# How do gas memory and segregation combine in the boron tail after diborane is switched off?

## Question

I am modelling a silicon epitaxy step in which a layer is doped in situ with diborane, the diborane valve is closed, and growth continues with a nominally undoped Si cap. My model gives boron two routes into the cap. First, the gas left in the chamber keeps supplying boron for a characteristic time $t_\mathrm{gas}$, during which a thickness $L=Gt_\mathrm{gas}$ grows at the growth rate $G$. Second, boron rides on the growing surface and is buried over a segregation length $D$.

With both present, should I add two exponentials, multiply them, or use a single exponential of length $L+D$? What happens when the two lengths are equal? And if $D$ is small, what decides how thick the cap has to be before the boron has fallen to a given level? Would a growth pause help?

## Answer

For a supply that decays exponentially and a surface layer that is buried at a rate proportional to its content, the tail after steady doping at the level $C_0$ is a weighted difference of two exponentials:

$$C(z)=C_0\,\frac{L e^{-z/L}-D e^{-z/D}}{L-D}.$$

At $L=D$ it becomes $C_0(1+z/D)e^{-z/D}$.

**Conventions and premises.** The valve closes at $t=0$. The coordinate $z$ points in the growth direction and starts at the position of the surface at that moment, so the cap occupies $z>0$. The growth rate $G$ is constant and independent of the doping, which gives $z=Gt$. The film is a laterally uniform continuum, and $C(z)$ is the number of dopant atoms per unit volume of solid. An atom stays where it is buried, so there is no diffusion in the solid.

Decay lengths are $1/e$ lengths: an exponential of length $\ell$ falls by one decade over $\ell\ln 10$. The dose of the tail is the integral of $C$ from $z=0$ to infinity, that is, the number of dopant atoms per unit area in a cap of unbounded thickness. A prime denotes $d/dz$.

### Problem 1. The supply after the valve closes

A chamber of volume $V$ is well mixed and held at constant temperature and pressure. Gas flows through it at the volumetric rate $Q$, measured at chamber conditions. A dilute dopant precursor enters with number density $n_\mathrm{in}$ and has number density $n$ in the chamber. The wafer, of area $A$, captures $\kappa n$ molecules per unit area and time, with a constant capture velocity $\kappa$. Each captured molecule delivers $\nu$ dopant atoms to the surface. The walls neither store nor release dopant.

After steady operation, $n_\mathrm{in}$ drops to zero at $t=0$. Find the number of dopant atoms delivered per unit area and per unit of grown thickness.

**Solution.** The number of precursor molecules in the chamber changes by inflow, outflow and capture:

$$V\frac{dn}{dt}=Q\,(n_\mathrm{in}-n)-\kappa A\,n .$$

Setting the left side to zero gives the steady density $n_0=Qn_\mathrm{in}/(Q+\kappa A)$. With the inlet term removed, the two loss terms are both proportional to $n$, so

$$n(t)=n_0\,e^{-t/t_\mathrm{gas}},\qquad t_\mathrm{gas}=\frac{V}{Q+\kappa A}. \tag{1}$$

The flux of dopant atoms to the surface is $J=\nu\kappa n=J_0e^{-t/t_\mathrm{gas}}$, with $J_0=\nu\kappa n_0$. In a time $dt$ the surface receives $J\,dt$ atoms per unit area and advances by $G\,dt$. The supply per unit thickness is therefore $S=J/G$, which has the dimension of a concentration. Substituting $t=z/G$ gives

$$S(z)=C_0\,e^{-z/L},\qquad C_0=\frac{J_0}{G},\qquad L=G\,t_\mathrm{gas}. \tag{2}$$

If every arriving atom were buried at once, $C$ would equal $S$, and the tail would be one exponential of length $L$.

### Problem 2. The surface reservoir

Now let the arriving atoms enter a surface layer that holds $N$ dopant atoms per unit area. The solid forming beneath this layer takes up the concentration $C=N/D$, where the constant length $D$ defines the segregation length. The layer does not saturate, and no dopant desorbs from it.

Derive the equation for $C(z)$. Find the state reached under a constant supply, and the tail that follows if the supply then stops abruptly.

**Solution.** The surface layer gains atoms at the rate $J$. It loses them to the solid at the rate $GC$, since a thickness $G\,dt$ buries $CG\,dt$ atoms per unit area. Hence

$$\frac{dN}{dt}=J-GC .$$

Insert $N=DC$ and $d/dt=G\,d/dz$, and divide by $G$:

$$D\,C'(z)+C(z)=S(z). \tag{3}$$

Under a constant supply $S=C_0$, starting from a clean surface, the concentration after a grown thickness $H$ is $C_0(1-e^{-H/D})$. By *steady doping* we mean the limit $H/D\to\infty$, with the gas in its steady state as well. Then

$$C(0)=C_0,\qquad N_0=C_0D .$$

The steady concentration $C_0=J_0/G$ is independent of $D$. The segregation length instead fixes the stock $N_0$ that sits on the surface when the valve closes.

If the supply stops abruptly, (3) becomes $DC'+C=0$, and the tail is $C_0e^{-z/D}$. Its dose is $C_0D=N_0$, so the whole surface stock ends up in the cap.

### Problem 3. Both effects together

Solve (3) for a supply $S=S_ie^{-z/L}$ and a starting value $C(0)=C_i$, with $L\neq D$. Then specialise to a cap grown directly after steady doping.

**Solution.** Multiplying (3) by $e^{z/D}/D$ turns its left side into a derivative:

$$\frac{d}{dz}\left(Ce^{z/D}\right)=\frac{S(z)}{D}\,e^{z/D}.$$

Integration from $0$ to $z$ gives

$$C(z)=C_i\,e^{-z/D}+\frac1D\int_0^z S(y)\,e^{-(z-y)/D}\,dy. \tag{4}$$

The first term is the burial of the initial stock. The second term adds up the later arrivals: the atoms delivered while the surface was at $y$ start their own segregation tail from there.

For the exponential supply, the factor $e^{-z/D}$ comes out of the integral, and what remains is

$$\int_0^z e^{y(1/D-1/L)}\,dy=\frac{LD}{L-D}\left(e^{z(1/D-1/L)}-1\right).$$

Therefore

$$C(z)=C_i\,e^{-z/D}+S_i\,\frac{L}{L-D}\left(e^{-z/L}-e^{-z/D}\right). \tag{5}$$

After steady doping, Problems 1 and 2 give $S_i=C_i=C_0$. The coefficient of $e^{-z/D}$ is then $C_0[1-L/(L-D)]=-C_0D/(L-D)$, and

$$\boxed{C(z)=C_0\,\frac{L\,e^{-z/L}-D\,e^{-z/D}}{L-D}} \tag{6}$$

The minus sign cannot make the concentration negative. For $z>0$ the bracket in (5) has the same sign as $L-D$, so both terms of (5) are positive, whichever length is the larger.

Equation (6) holds for $z\ge 0$ under the premises used so far: constant $G$ and $D$, a supply that decays with a single time constant, burial proportional to the surface stock, no desorption, no diffusion in the solid, and steady doping before the valve closes.

### Problem 4. Equal lengths

Find the tail for $L=D$, and show that (6) goes over into it continuously.

**Solution.** Go back to (4) with $C_i=C_0$ and $S=C_0e^{-y/D}$. The integrand is $C_0e^{-y/D}e^{-(z-y)/D}=C_0e^{-z/D}$, which is independent of $y$. The integral is this value times $z$, so

$$\boxed{C(z)=C_0\left(1+\frac zD\right)e^{-z/D}\qquad(L=D)} \tag{7}$$

To connect this with (6), hold $z$ fixed and define $g(\ell)=\ell e^{-z/\ell}$. Equation (6) is a difference quotient of this function:

$$\frac{C}{C_0}=\frac{g(L)-g(D)}{L-D}.$$

As $L\to D$ it tends to the derivative

$$\frac{dg}{d\ell}=\left(1+\frac z\ell\right)e^{-z/\ell}$$

at $\ell=D$, which is (7). The zero in the denominator of (6) is thus a removable singularity. At equal lengths the combined tail lies above the tail of either effect alone by the factor $1+z/D$.

The difference quotient also gives a bound for unequal lengths. By the mean value theorem it equals $dg/d\ell$ at some $\ell$ between $D$ and $L$. Since $d^2g/d\ell^2=(z^2/\ell^3)e^{-z/\ell}$ is positive for $z>0$, the tail (6) lies between the two curves of the form (7) drawn with the smaller and with the larger length.

### Problem 5. The shape of the tail

Show that the tail falls monotonically, find how it starts, and find its local decay length $\lambda=-C/C'$. Compare it with a sum of exponentials, a product of exponentials and a single exponential of length $L+D$.

**Solution.** Differentiating (6) gives

$$C'(z)=-C_0\,\frac{e^{-z/L}-e^{-z/D}}{L-D}. \tag{8}$$

Numerator and denominator of the fraction have the same sign for $z>0$, so $C$ decreases strictly. At $z=0$ the slope vanishes, and a second differentiation gives $C''(0)=-C_0/(LD)$. The tail starts as a parabola:

$$C(z)=C_0\left[1-\frac{z^2}{2LD}+O(z^3)\right].$$

The flat start can also be read from (3). The slope is $(S-C)/D$, and at the moment the valve closes, supply and burial are still in balance. The supply has to fall before the surface stock can shrink.

Dividing (6) by (8) and changing the sign gives

$$\lambda(z)=L+\frac{L-D}{e^{z/D-z/L}-1}. \tag{9}$$

For $L>D$ the second term is positive and falls to zero with increasing $z$, so $\lambda$ approaches $L$ from above. Equation (6) is unchanged when $L$ and $D$ are exchanged, so for $D>L$ the limit is $D$. For equal lengths, (7) gives $\lambda=D+D^2/z$. In all three cases the far tail has the decay length $\max(L,D)$.

A sum of the two exponentials with positive weights, their product, and a single exponential of length $L+D$ all start with a negative slope, so none of them is the solution. The product has the decay length $LD/(L+D)$, which is shorter than both lengths. The single exponential has a decay length longer than both. Each of these two therefore also misses the slope of the far tail.

### Problem 6. The dose, and what a profile determines

Find the dose $\Phi$ of the tail. Show how $L$ and $D$ can be recovered from a given profile, and state what remains undetermined.

**Solution.** Apply $\int_0^\infty e^{-z/\ell}dz=\ell$ and $\int_0^\infty ze^{-z/\ell}dz=\ell^2$ to each term of (6):

$$\begin{aligned}m_0&=\frac1{C_0}\int_0^\infty C\,dz=\frac{L^2-D^2}{L-D}=L+D,\\ m_1&=\frac1{C_0}\int_0^\infty z\,C\,dz=\frac{L^3-D^3}{L-D}=L^2+LD+D^2 .\end{aligned} \tag{10}$$

Integrating (7) gives $2D$ and $3D^2$, so the final expressions hold at $L=D$ too. The dose is

$$\Phi=C_0(L+D)=J_0t_\mathrm{gas}+N_0 .$$

This is conservation of dopant atoms: the cap receives what the gas delivers after the valve closes, plus the stock that was on the surface. The sum $L+D$ thus measures the dose, while the larger of the two lengths measures the far slope.

From (10), the sum of the lengths is $m_0$ and their product is $m_0^2-m_1$. They are the two roots of $\ell^2-m_0\ell+m_0^2-m_1=0$:

$$\ell_\pm=\frac12\left(m_0\pm\sqrt{4m_1-3m_0^2}\right). \tag{11}$$

The quantity under the root equals $(L-D)^2$, so both roots are real.

Because (6) is symmetric in $L$ and $D$, one profile determines the pair of lengths without telling which belongs to the gas. A second profile settles this if it is grown with a different $Q$ at the same $G$, $\kappa$ and $D$. By (1) and (2), the root that moves is $L$, and the root that stays is $D$.

### Problem 7. When the segregation length is the smaller one

Let $0<D<L$. Write the tail as a shifted gas-memory exponential times a correction. Find the thickness $z_*$ at which $C$ reaches a target $C_*<C_0$, with a bound on the error of the simple estimate.

**Solution.** Take the slower exponential out of (6):

$$C(z)=C_a(z)\,[1-\varepsilon(z)],\qquad \varepsilon(z)=\frac DL\exp\left[-\frac{(L-D)\,z}{LD}\right]. \tag{12}$$

The asymptote $C_a$ is

$$C_a(z)=C_0\frac{L}{L-D}\,e^{-z/L}=C_0\,e^{-(z-\delta)/L},\qquad \delta=-L\ln\left(1-\frac DL\right). \tag{13}$$

The correction $\varepsilon$ starts at $D/L$ and decreases with $z$. As it dies away, segregation leaves the slope of the gas-memory tail unchanged on a logarithmic plot and displaces the tail by $\delta$ into the cap.

For $0<x<1$ we have $x<-\ln(1-x)<x/(1-x)$. With $x=D/L$ this gives

$$D<\delta<\frac{D}{1-D/L}.$$

The ratio $\delta/D$ therefore tends to one as $D/L\to0$: a small segregation length shifts the tail by that length.

Since $C$ decreases strictly from $C_0$ to zero, there is one thickness $z_*$ with $C(z_*)=C_*$. Setting $C_a=C_*$ gives the estimate

$$z_a=z_0+\delta,\qquad z_0=L\ln\frac{C_0}{C_*}, \tag{14}$$

where $z_0$ is the thickness needed with gas memory alone.

To bound the error, take the logarithm of (12) at $z_*$, which gives $z_a-z_*=-L\ln[1-\varepsilon(z_*)]$. Because $\varepsilon\le D/L$, equations (12) and (13) imply $C\ge C_0e^{-z/L}$, and hence $z_*\ge z_0$. It follows that $\varepsilon(z_*)\le\varepsilon(z_0)$, and so

$$0<z_a-z_*\le-L\ln(1-\varepsilon_0),\qquad \varepsilon_0=\varepsilon(z_0)=\frac DL\left(\frac{C_*}{C_0}\right)^{(L-D)/D}. \tag{15}$$

A cap of thickness $z_a$ is therefore sufficient to reach the target. In (14), each further decade of suppression adds $L\ln10$ to the thickness, whereas the shift $\delta$ enters once.

### Problem 8. Diborane switched off before a Si cap

Apply the result to a model Si epitaxy step with diborane, $\mathrm{B_2H_6}$, for which $\nu=2$. The following values are assumed parameters, and the results belong to this model system.

| Assumed parameter | Value |
|---|---|
| Chamber volume $V$ | 0.03 m³ |
| Flow at chamber conditions $Q$ | 0.005 m³/s |
| Capture velocity $\kappa$ | 1 cm/s |
| Wafer area $A$ | 700 cm² |
| Growth rate $G$ | 1 nm/s |
| Boron segregation length $D$ | 0.5 nm |
| Steady boron concentration $C_0$ | 10¹⁹ cm⁻³ |

Find the profile, the boron dose in the cap, and the cap thickness at which the concentration reaches $C_*$ = 10¹⁶ cm⁻³.

**Solution.** Equations (1) and (2) give $t_\mathrm{gas}$ = 5.26 s and $L$ = 5.26 nm. The ratio $D/L$ is 0.0950, so Problem 7 applies.

Before the valve closes, the boron flux is $J_0=GC_0$ = 1.00 × 10¹² cm⁻² s⁻¹. It is carried by a diborane density $n_0=J_0/(2\kappa)$ = 5.00 × 10¹¹ cm⁻³. The surface holds $N_0=C_0D$ = 5.00 × 10¹¹ cm⁻² of boron.

The table compares the full tail (6) with the tail from gas memory alone and with the asymptote (13). Its last column is the local decay length (9).

| $z$ (nm) | $C/C_0$ | $e^{-z/L}$ | $C_a/C_0$ | $\lambda$ (nm) |
|---|---|---|---|---|
| 0.5 | 0.966 | 0.909 | 1.00 | 8.50 |
| 1.0 | 0.900 | 0.827 | 0.914 | 6.20 |
| 2.0 | 0.754 | 0.684 | 0.756 | 5.39 |
| 10.0 | 0.165 | 0.150 | 0.165 | 5.26 |
| 30.0 | 0.00370 | 0.00335 | 0.00370 | 5.26 |

By (12), the correction $\varepsilon$ drops below a tolerance $\eta$ beyond

$$z=\frac{LD}{L-D}\ln\frac{D}{\eta L}.$$

For $\eta$ = 0.01 this is 1.24 nm. Further into the cap, the profile follows the asymptote to within that tolerance. The asymptote falls by one decade every $L\ln10$ = 12.1 nm. It lies above the tail from gas memory alone by the factor $L/(L-D)$ = 1.10, which is equivalent to a shift $\delta$ = 0.525 nm.

The dose is $\Phi=C_0(L+D)$ = 5.76 × 10¹² cm⁻². The residual diborane contributes 5.26 × 10¹² cm⁻², and the surface stock makes up the remaining 8.7 %.

For the target concentration, (14) gives $z_0$ = 36.4 nm and $z_a$ = 36.9 nm. The quantity that bounds the error in (15) is $\varepsilon_0$ = 2.5 × 10⁻³⁰. Solving $C(z_*)=C_*$ numerically with the full expression (6) gives the same thickness to the figures shown, $z_*$ = 36.9 nm.

### Problem 9. Shortening the boron tail

For the model of Problem 8, find the required cap thickness and the dose after each of three separate changes.

(a) Segregation is removed, $D\to0$.

(b) The flow $Q$ is doubled, and $n_\mathrm{in}$ is adjusted to keep $C_0$ unchanged.

(c) Growth stops when the valve closes and resumes at the same rate after a pause $t_p$ = 30 s. Take the stop and the restart as abrupt. During the pause no boron is buried, and $Q$ and $\kappa$ keep their values. The law $C=N/D$ holds with the same $D$ after the restart.

**Solution.** (a) As $D\to0$, the shift $\delta$ vanishes and the tail becomes $C_0e^{-z/L}$. The required thickness is $z_0$ and the dose is $C_0L$. The saving in thickness is 0.525 nm.

(b) Equation (1) now gives $t_\mathrm{gas}=V/(2Q+\kappa A)$ = 2.80 s, so $L$ = 2.80 nm. This still exceeds $D$, and (14) gives a thickness of 19.9 nm. The saving is 17.0 nm.

(c) During the pause the diborane density falls by the factor $f=e^{-t_p/t_\mathrm{gas}}$ = 0.00335. The surface keeps capturing boron and buries none of it, so its stock rises by

$$\int_0^{t_p}J_0\,e^{-t/t_\mathrm{gas}}\,dt=J_0t_\mathrm{gas}(1-f)=C_0L(1-f).$$

The stock at the restart is $C_0[D+(1-f)L]$. Dividing by $D$ gives the starting concentration of the cap, while the supply starts from its reduced value:

$$C_i=C_0\left[1+(1-f)\frac LD\right],\qquad S_i=fC_0 . \tag{16}$$

These starting values differ from those of steady doping, so the profile is (5) with (16) inserted. The concentration jumps at $z=0$ to 11.5 times $C_0$. For the present parameters both exponentials in (5) have positive coefficients, so the profile then falls monotonically. Solving $C=C_*$ numerically gives a thickness of 6.94 nm.

Integrating (5) over the cap gives the dose

$$\Phi=C_iD+S_iL=C_0[D+(1-f)L]+fC_0L=C_0(L+D),$$

which is independent of the length of the pause. The pause moves boron from the gas, which feeds the cap over the length $L$, into the surface layer, which empties over the shorter length $D$.

| Case | Thickness to reach $C_*$ (nm) | Dose (cm⁻²) | Highest concentration in the cap (cm⁻³) |
|---|---|---|---|
| Problem 8 | 36.9 | 5.76 × 10¹² | 10¹⁹ |
| (a) No segregation | 36.4 | 5.26 × 10¹² | 10¹⁹ |
| (b) Doubled flow | 19.9 | 3.30 × 10¹² | 10¹⁹ |
| (c) Growth pause | 6.94 | 5.76 × 10¹² | 1.15 × 10²⁰ |

In this model with small $D$, gas memory sets the slope of the boron tail, and segregation shifts the tail by 0.525 nm. Doubling the flow saves more thickness and more dose than removing segregation. The pause gives the thinnest cap of the four cases, but it leaves the dose unchanged and concentrates it in a boron spike at the base of the cap.

The distance $z$ into the cap runs along the horizontal axis of the plot, which shows the four boron profiles on a logarithmic scale for $C_0$ = 10¹⁹ cm⁻³, $G$ = 1 nm/s and, except in (a), $D$ = 0.5 nm. Removing segregation barely moves the tail, whereas doubling the flow steepens it by shortening $L$ from 5.26 nm to 2.80 nm. After the pause of 30 s, the spike decays over the length $D$ and gives way to a tail that is parallel to the original one but lower by the factor $f$ = 0.00335, so this profile crosses the target $C_*$ first.

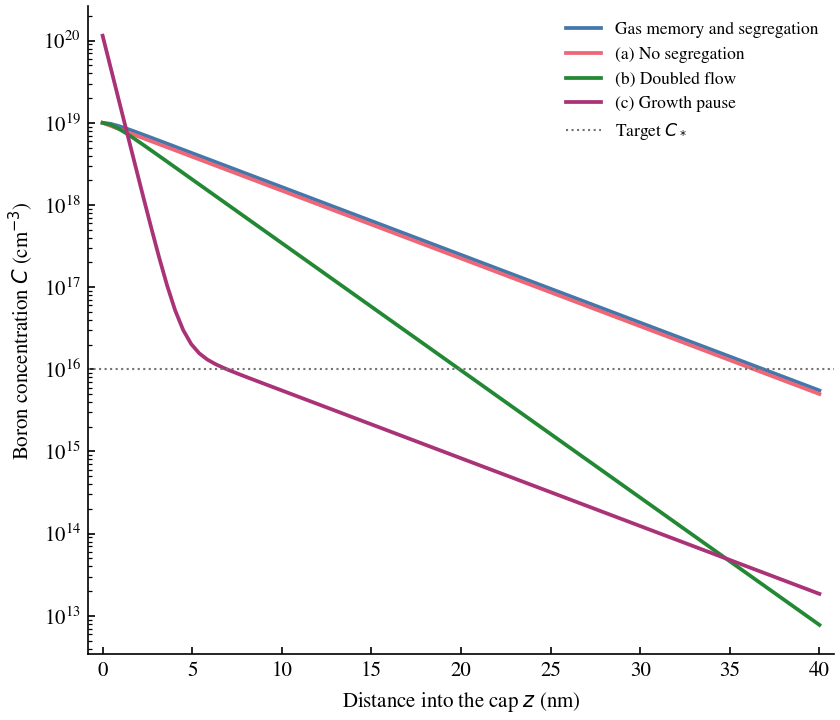

